Charge and centroid from two-sided injection shifts

Result

Charge trapped in a gate stack shifts the gate voltage needed for a fixed injection current. The shift differs between injection from the substrate and injection from the gate. The two shifts together determine the trapped charge per area Q and its mean position:

Q = ε_ox (V_g − V_s)/T
d_g = T V_s/(V_s − V_g)

V_s is the shift at fixed field on the substrate side, V_g the shift at fixed field on the gate side, T the equivalent oxide thickness of the stack, and d_g the equivalent oxide distance of the charge centroid from the gate. Both shifts carry their signs.

1. Conventions

The coordinate z runs from the gate (z = 0) to the substrate surface (z = L). The electric field E and the displacement D = εE count as positive when they point from the gate to the substrate. The stack voltage V is the potential of the gate-side face minus that of the substrate-side face:

V = ∫₀ᴸ E dz   (1)

A positive V therefore draws electrons from the substrate towards the gate, and a negative V draws them from the gate towards the substrate. "Positive stress" means stress at positive gate voltage. All charges are charges per area, and Q is negative for trapped electrons.

Write D_g = D(0) for the displacement at the gate and D_s = D(L) for the displacement at the substrate. A shift is the value after stress minus the value before stress. For a negative voltage that grows in magnitude, the shift is negative.

2. Premises

P1. The stack is laterally uniform, so all quantities depend on z alone.

P2. Each layer is a linear dielectric with a permittivity ε(z) that stress leaves unchanged.

P3. Stress adds a charge density ρ(z) to whatever density ρ₀(z) was there before. The added charge per area, Q = ∫₀ᴸ ρ dz, is not zero.

P4. The density ρ₀ is the same in both readings before stress, and ρ₀ + ρ is the same in both readings after stress. The readings themselves neither fill nor empty traps, and the charge of electrons in transit is left out.

P5. The measured current is the electron current injected by the negative electrode. It obeys the Fowler–Nordheim law for the field at that electrode, with constants that stress leaves unchanged.

P6. The gate is a metal without a voltage drop of its own. The silicon band bending ψ_s is a single-valued function of D_s.

P1 to P4 suffice for the electrostatics. P5 links a fixed current to a fixed field, and P6 links the stack voltage to the terminal voltage.

3. From fixed current to fixed field

Let F be the magnitude of the field in the oxide next to the injecting electrode. The Fowler–Nordheim law reads

J = A F² exp(−B/F), with A > 0 and B > 0   (2)

Its derivative is

dJ/dF = A (2F + B) exp(−B/F) > 0   (3)

J thus rises strictly with F, and each current belongs to one field. If the current is the same before and after stress, so is F. The polarity fixes the sign of the field, so the displacement at the injecting electrode is the same as well:

- Positive gate voltage, substrate injection: D_s is fixed.
- Negative gate voltage, gate injection: D_g is fixed.

Equation (2) describes a triangular barrier. An electron that starts at barrier height φ_B meets the energy φ_B − qFy at distance y from the electrode, where q is the elementary charge. The barrier ends at

y_e = φ_B/(qF)   (4)

The triangle requires a constant field between y = 0 and y_e. This holds if y_e lies inside the oxide next to the electrode and that oxide contains no charge. Both conditions enter the illustration below.

4. From terminal voltage to stack voltage

The terminal voltage is the sum of three parts:

V_G = V + w + ψ_s(D_s)   (5)

Here w is the contact-potential term, which stress leaves unchanged. It cancels in every shift, which leaves

ΔV_G = ΔV + Δψ_s   (6)

At fixed D_s the band bending is the same before and after stress. Then Δψ_s = 0, and the terminal shift equals the stack shift V_s.

At fixed D_g the added charge changes D_s by Q, as equation (8) will show. The band bending may then change, and the stack shift is V_g = ΔV_G − Δψ_s. In what follows, V_s and V_g denote stack shifts.

5. Equivalent oxide coordinate

The layers have different permittivities. Define the coordinate

u(z) = ∫₀ᶻ (ε_ox/ε(z′)) dz′, with T = u(L)   (7)

A layer of thickness t and permittivity ε contributes t ε_ox/ε to T. An oxide layer contributes its own thickness. Since du/dz = ε_ox/ε, the field can be written as E = D/ε = (D/ε_ox) du/dz.

6. Stack voltage in terms of the substrate-side field

Begin with the case ρ₀ = 0. Gauss's law in one dimension is dD/dz = ρ. Integration over the whole stack gives

D_s = D_g + Q   (8)

Insert E = (D/ε_ox) du/dz into equation (1) and integrate by parts:

V = (1/ε_ox) ∫₀ᴸ D (du/dz) dz
  = (1/ε_ox) { [D u]₀ᴸ − ∫₀ᴸ u (dD/dz) dz }

The boundary term is D_s T, because u(0) = 0 and u(L) = T. In the remaining integral dD/dz is ρ. Hence

V = (1/ε_ox) { D_s T − ∫₀ᴸ u ρ dz }   (9)

Define the centroid in equivalent oxide distance from the gate:

d_g = (1/Q) ∫₀ᴸ u ρ dz   (10)

The definition needs Q ≠ 0, which P3 supplies. Equation (9) becomes

V = (D_s T − Q d_g)/ε_ox   (11)

Now let ρ₀ differ from zero. The integral in equation (9) then contains ρ₀ before stress and ρ₀ + ρ after stress. At equal D_s the ρ₀ part is the same in both and cancels in the difference. The shift at fixed substrate-side field is therefore

V_s = −Q d_g/ε_ox   (12)

The value of D_s has dropped out.

7. Stack voltage in terms of the gate-side field

Replace D_s in equation (11) by D_g + Q from equation (8):

V = [D_g T + Q (T − d_g)]/ε_ox   (13)

An initial density ρ₀ adds a term that is the same before and after stress at equal D_g, and it cancels again. The shift at fixed gate-side field is

V_g = Q (T − d_g)/ε_ox   (14)

The value of D_g has dropped out too. The positive and the negative reading may therefore use different currents, as long as each current is the same before and after stress.

8. Solving for charge and centroid

Subtract equation (12) from equation (14). The terms with d_g cancel:

V_g − V_s = [Q (T − d_g) + Q d_g]/ε_ox = Q T/ε_ox

Hence

Q = ε_ox (V_g − V_s)/T   (15)

Equation (12) gives d_g = −ε_ox V_s/Q. Insert equation (15):

d_g = −T V_s/(V_g − V_s) = T V_s/(V_s − V_g)   (16)

The division is allowed because Q ≠ 0 implies V_g ≠ V_s.

9. Consequences

Signs. If ρ has one sign throughout and lies inside the stack, then 0 < d_g < T. Equations (12) and (14) then give shifts of opposite sign. Trapped electrons (Q < 0) make V_s positive and V_g negative: the positive gate voltage becomes more positive, and the negative one more negative. Both magnitudes grow, and V_s − V_g is the sum of the two growths.

Limits. A charge sheet at the gate has d_g = 0. It gives V_s = 0 and V_g = QT/ε_ox. A sheet at the substrate surface has d_g = T. It gives V_s = −QT/ε_ox and V_g = 0. Each shift weights the charge by its distance from the electrode that does not inject.

One shift is not enough. V_s alone fixes the product Q d_g. A small charge far from the gate and a larger one near it can give the same V_s. The second shift separates the two factors.

Width. The density ρ enters both shifts through two integrals, ∫ρ dz and ∫uρ dz. Two distributions that agree in these integrals give the same pair of shifts. A thin sheet in the middle of the nitride and a uniform density across the nitride are such a pair, if their total charges are equal. The two shifts thus do not determine the width of the distribution.

Physical position. Let the layers, counted from the gate, be a blocking oxide of thickness t_B, a nitride of thickness t_N and permittivity ε_N, and a tunnel oxide of thickness t_T. Then

T = t_B + t_N ε_ox/ε_N + t_T   (17)

If all added charge lies in the nitride, u is linear in position wherever ρ differs from zero. The mean physical depth x of the charge, measured from the blocking-oxide interface into the nitride, follows from

d_g = t_B + x ε_ox/ε_N, so x = (d_g − t_B) ε_N/ε_ox   (18)

Reading errors. Let each shift be known to within ±δ, where δ is smaller than the magnitude of either shift, and let the shifts have opposite signs. The partial derivatives of equation (16) are

∂d_g/∂V_s = −T V_g/(V_s − V_g)²
∂d_g/∂V_g = T V_s/(V_s − V_g)²   (19)

Both have the same sign throughout the allowed range. The extremes of d_g therefore occur when both shifts are off by the same amount, +δ or −δ. Such a common offset leaves V_s − V_g unchanged, so d_g moves by at most

δd_g = T δ/|V_s − V_g|   (20)

The charge responds to the difference of the two errors. Its largest relative error is 2δ/|V_s − V_g|, reached when the errors are opposite.

10. Illustration: ONO capacitor after positive Fowler–Nordheim stress

The model capacitor has a tunnel oxide of 4 nm, a nitride of 6 nm and a blocking oxide of 6 nm. The relative permittivities are assumed to be 3.9 for the oxides and 7.5 for the nitride. The fresh stack is taken as uncharged, and the charge added by stress is taken to lie in the nitride.

The readings below are made-up stack voltages, with w and ψ_s already subtracted according to equation (5). Within each polarity the current is the same before and after stress.

Substrate injection: 11.8 V before, 13.0 V after
Gate injection: −11.9 V before, −12.9 V after

Step 1, shifts with their signs:
V_s = 1.20 V
V_g = −1 V

Step 2, equivalent oxide thickness from equation (17):
T = 13.12 nm

Step 3, barrier condition. In the fresh, uncharged stack the oxide field has the magnitude F = |V|/T. This is 0.899 V/nm for substrate injection and 0.907 V/nm for gate injection. With an assumed barrier height of 3.1 eV at both electrodes, equation (4) puts the end of the barrier at 3.45 nm from the substrate and at 3.42 nm from the gate. The first distance is smaller than the tunnel oxide thickness, and the second is smaller than the blocking oxide thickness. Charge in the nitride thus leaves both triangles intact, and the injecting fields are the same after stress.

Step 4, charge from equation (15):
Q = −5.79 × 10⁻⁷ C/cm²

The negative sign means net electron trapping. Division by −q gives 3.61 × 10¹² electrons per cm².

Step 5, centroid from equation (16):
d_g = 7.16 nm

This lies between the two nitride interfaces, whose equivalent distances from the gate are 6 nm and 9.12 nm. Equation (18) gives a physical depth of x = 2.22 nm in the nitride, measured from the blocking oxide. The centroid is on the blocking-oxide side of the middle of the nitride.

The farther the charge lies from the gate, the larger V_s becomes and the closer V_g comes to zero, while the separation of the two lines stays the same. The lines show equations (12) and (14) for a varied centroid, with Q held at −5.79 × 10⁻⁷ C/cm² and T at 13.12 nm. At d_g = 7.16 nm, between the two nitride interfaces, they give the measured pair of shifts, 1.20 V and −1 V.

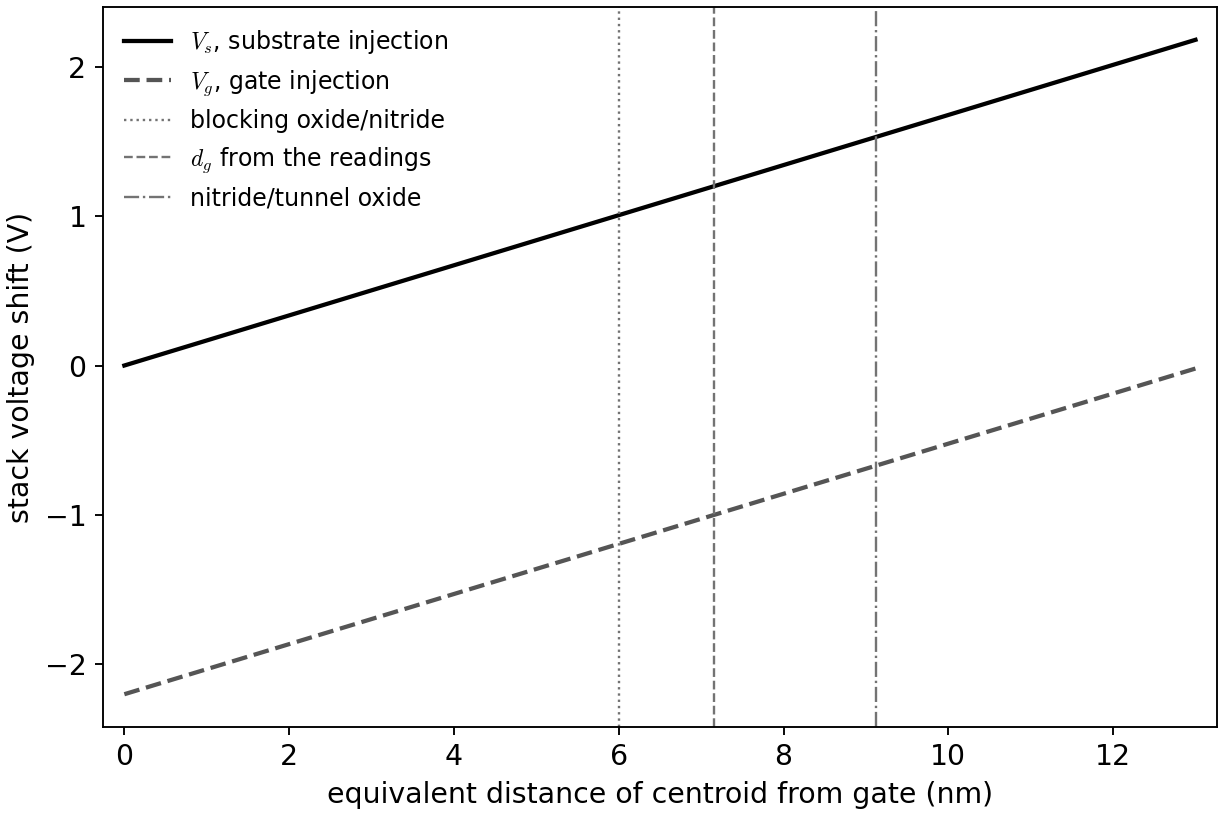

Step 6, reading errors. Let each shift be known to within ±0.05 V. By equation (20), d_g is then known to within ±0.298 nm, which corresponds to ±0.573 nm in physical nitride depth. The centroid stays on the blocking-oxide side of the middle over this whole range. The largest relative error of Q is 4.5 %.

Step 7, reconstruction. Put Q as a sheet at d_g and add the voltages of the two parts of the stack. At fixed D_s, the part between gate and sheet carries the displacement D_s − Q, and the part between sheet and substrate carries D_s. The sum is 13.00 V. At fixed D_g, the two parts carry D_g and D_g + Q, and the sum is −12.90 V. Both sums reproduce the readings after stress.

Step 8, sign check. Entering the growth in magnitude of the negative reading as a positive V_g would give d_g = 78.7 nm, which is larger than T. Charge of one sign inside the stack cannot have such a centroid. With the signed shift, the model capacitor holds 3.61 × 10¹² trapped electrons per cm², centred 2.22 nm deep in the nitride from the blocking oxide.